## How does the mean free path of silane in hydrogen respond to changes in the reactor?

**Question.** A deposition reactor holds silane (species 1, mole fraction $x$ = 0.05) in hydrogen (species 2) at $p$ = 50 Pa and $T$ = 500 K. The molecular masses are $m_1$ = 32 amu and $m_2$ = 2 amu. Treat the molecules as hard spheres with assumed diameters $d_1$ = 0.40 nm and $d_2$ = 0.28 nm; the results belong to this model. Predict the sign and size of the change in silane's mean free path when, one at a time,

- (a) the pressure is doubled,
- (b) the temperature rises to 600 K,
- (c) the silane fraction rises to 0.20,
- (d) the hydrogen is replaced by deuterium or by argon.

### The formula

**Student:** Why not put silane's diameter into $1/(\sqrt2\,n\pi d^2)$ and be done?

**Lecturer:** Because that $\sqrt2$ belongs to partners of equal mass, as we shall see. Take classical, nonreacting spheres, so dilute that collisions are binary, the partners are uncorrelated, and the total number density is $n=p/k_BT$. Each species is Maxwellian at the common temperature, with no flow. We count collisions between molecules, leaving out the walls, and define the mean free path as mean speed over mean collision rate, $\lambda_1=\bar v_1/\nu_1$.

Two spheres touch when their centres are $d_{1j}=(d_1+d_j)/2$ apart. At relative speed $g$, a molecule sweeps out a volume $\pi d_{1j}^2g$ per unit time among partners of density $n_j$. Averaging and summing over species gives

$$\nu_1=\sum_j n_j\,\pi d_{1j}^2\,\bar g_{1j}.$$

**Student:** And the mean relative speed?

**Lecturer:** For mass $m$, each velocity component is Gaussian with variance $k_BT/m$, and the mean speed is

$$\bar v=\int_0^\infty 4\pi v^3\left(\frac{m}{2\pi k_BT}\right)^{3/2}e^{-mv^2/2k_BT}\,dv=\sqrt{\frac{8k_BT}{\pi m}}.$$

The difference of two independent Gaussians is Gaussian, and the variances add. The relative velocity is therefore Maxwellian with the reduced mass $\mu$, where $1/\mu=1/m_1+1/m_j$. Hence $\bar g_{1j}=\bar v_1\sqrt{1+m_1/m_j}$, and

$$\lambda_1=\frac{1}{\sum_j n_j\,\pi d_{1j}^2\sqrt{1+m_1/m_j}}.$$

For a pure gas this is your $1/(\sqrt2\,n\pi d^2)$.

**Student:** A collision involves both partners. How can the masses enter unsymmetrically?

**Lecturer:** The number of silane–hydrogen collisions per unit volume and time, $n_1n_2\pi d_{12}^2\bar g_{12}$, is symmetric. The asymmetry enters when we turn time into distance with the molecule's own speed. Hydrogen's mean speed is 4.0 times silane's, so a silane molecule is struck often while covering little ground.

Define the effective area $A_j=\pi d_{1j}^2\sqrt{1+m_1/m_j}$ that a partner of species $j$ presents to silane. Then

$$\lambda_1=\frac{k_BT}{p\,\bar A},\qquad \bar A=xA_1+(1-x)A_2 .$$

Here $A_1$ = 0.711 nm² and $A_2$ = 1.50 nm², so $\lambda_1$ = 0.0947 mm and $\nu_1$ = 6.07 × 10⁶ s⁻¹. Your shortcut would give 0.194 mm. The share of a silane molecule's collisions that are with other silane molecules is $s=xA_1/\bar A$ = 0.0244.

### (a) Pressure and (b) temperature

**Student:** Doubling the pressure doubles every density, so the path halves. And heating should shorten it too, since faster molecules collide more often.

**Lecturer:** The first is right. For the second, heating multiplies $\bar v_1$ and every $\bar g_{1j}$ by the same factor, which cancels from $\lambda_1$. Temperature acts through the density, so you must say what is held fixed.

In a sealed, rigid vessel $n$ is constant. The collision rate rises as $\sqrt T$, as you expected, but the path is unchanged. At constant pressure $n$ falls as $1/T$, so the path grows by the factor 1.20, and the collision rate falls as $1/\sqrt T$.

### (c) More silane

**Student:** This one is clear. Silane is the bigger sphere, so more silane means a shorter path.

**Lecturer:** At fixed total pressure, each silane molecule you add replaces a hydrogen molecule. Compare the two as collision partners. Silane's geometric cross-section is larger by the factor 1.38, but its mass factor is $\sqrt2$, against 4.12 for hydrogen. Altogether $A_1/A_2$ = 0.475, so you are replacing effective partners by less effective ones. At fixed $p$ and $T$,

$$\frac{1}{\lambda_1}\frac{\partial\lambda_1}{\partial x}=\frac{A_2-A_1}{\bar A}>0 .$$

To first order the path lengthens by the fraction $\delta=(A_2-A_1)\,\Delta x/\bar A$, or 8.1 %. Since $\bar A$ is linear in $x$, the full factor is $1/(1-\delta)$, with $\delta$ evaluated at the starting composition.

**Student:** That sign could be an accident of your assumed diameters.

**Lecturer:** Then find where it flips. Setting $A_1=A_2$ gives

$$\frac{2d_1}{d_1+d_2}=q,\qquad q=\left(\frac{1+m_1/m_2}{2}\right)^{1/4},$$

so $d_1/d_2=q/(2-q)$, provided $q<2$. With our masses the silane sphere would have to be more than 5.84 times as wide as the hydrogen sphere for your sign to hold. We assumed a ratio of 1.43.

**Student:** Suppose I add silane without removing any hydrogen.

**Lecturer:** Then the path shortens, because one term in $\nu_1$ grows and the other stays fixed. Reaching the same mole fraction multiplies the silane density by $k$ = 4.75 and raises the pressure to 59.4 Pa. The collision rate grows by the fraction $(k-1)s$, or 9.1 %, and the path is divided by $1+(k-1)s$.

### (d) Another diluent

**Student:** Give deuterium, of molecular mass 4 amu, the same assumed diameter as hydrogen. Equally many targets of equal size must give the same path.

**Lecturer:** They would if they stood still. Deuterium moves more slowly and strikes the silane less often, so the mass factor drops from 4.12 to 3. Silane's own speed is unchanged. For $x\to0$ the path would grow by the ratio of these factors, 1.37.

At finite $x$ the silane–silane collisions are unaffected. If the new diluent has effective area $A_2'$, the new path $\lambda_1'$ at the same $p$, $T$ and $x$ obeys

$$\frac{\lambda_1'}{\lambda_1}=\frac{1}{s+(1-s)A_2'/A_2},$$

so the factor lies between 1 and the dilute estimate $A_2/A_2'$.

**Student:** Then take argon, of mass 40 amu, with an assumed diameter of 0.36 nm. It is slower but also wider.

**Lecturer:** Weigh the two effects. The cross-section is multiplied by 1.25 and the mass factor by 0.325. The mass wins, and we predict a path longer by a factor of up to 2.46.

### The calculation

**Student:** Let me check all this by putting each case into the full sum.

| Change | $\lambda_1'$ (mm) | $\lambda_1'/\lambda_1$ | $\nu_1'/\nu_1$ |
|---|---|---|---|
| None | 0.0947 | 1 | 1 |
| (a) Pressure doubled | 0.0473 | 0.500 | 2.000 |
| (b) Heated at fixed pressure | 0.114 | 1.200 | 0.913 |
| (b) Heated at fixed density | 0.0947 | 1.000 | 1.095 |
| (c) More silane, fixed total pressure | 0.103 | 1.088 | 0.919 |
| (c) More silane, fixed hydrogen density | 0.0868 | 0.916 | 1.091 |
| (d) Deuterium | 0.129 | 1.362 | 0.734 |
| (d) Argon | 0.225 | 2.376 | 0.421 |

The signs agree, and both new diluents fall short of their dilute estimates. Would enriching the mixture at fixed pressure lengthen the path in argon too?

**Lecturer:** Compare the areas again. In our model argon presents $A_2'$ = 0.609 nm², less than silane's 0.711 nm², so the derivative with respect to $x$ changes sign. The same enrichment that lengthens the path by 8.8 % in hydrogen shortens it by 2.4 % in argon.

The silane fraction $x$ runs from 0 to 1 in the plot, which shows $\lambda_1$ in each diluent at a fixed $p$ = 50 Pa and $T$ = 500 K. Enrichment lengthens the path in hydrogen and deuterium, whose effective areas exceed silane's, and shortens it in argon. The three curves meet at $x=1$, where no diluent is left and your shortcut's 0.194 mm is the right answer.

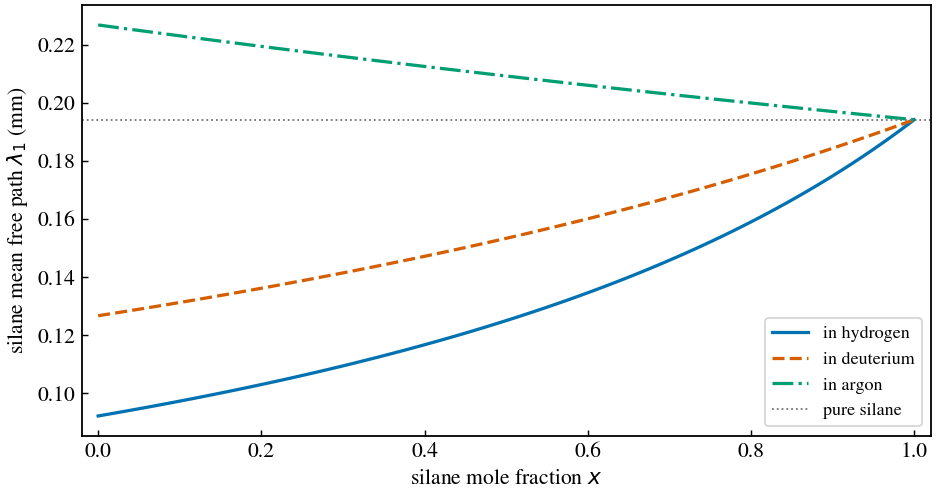

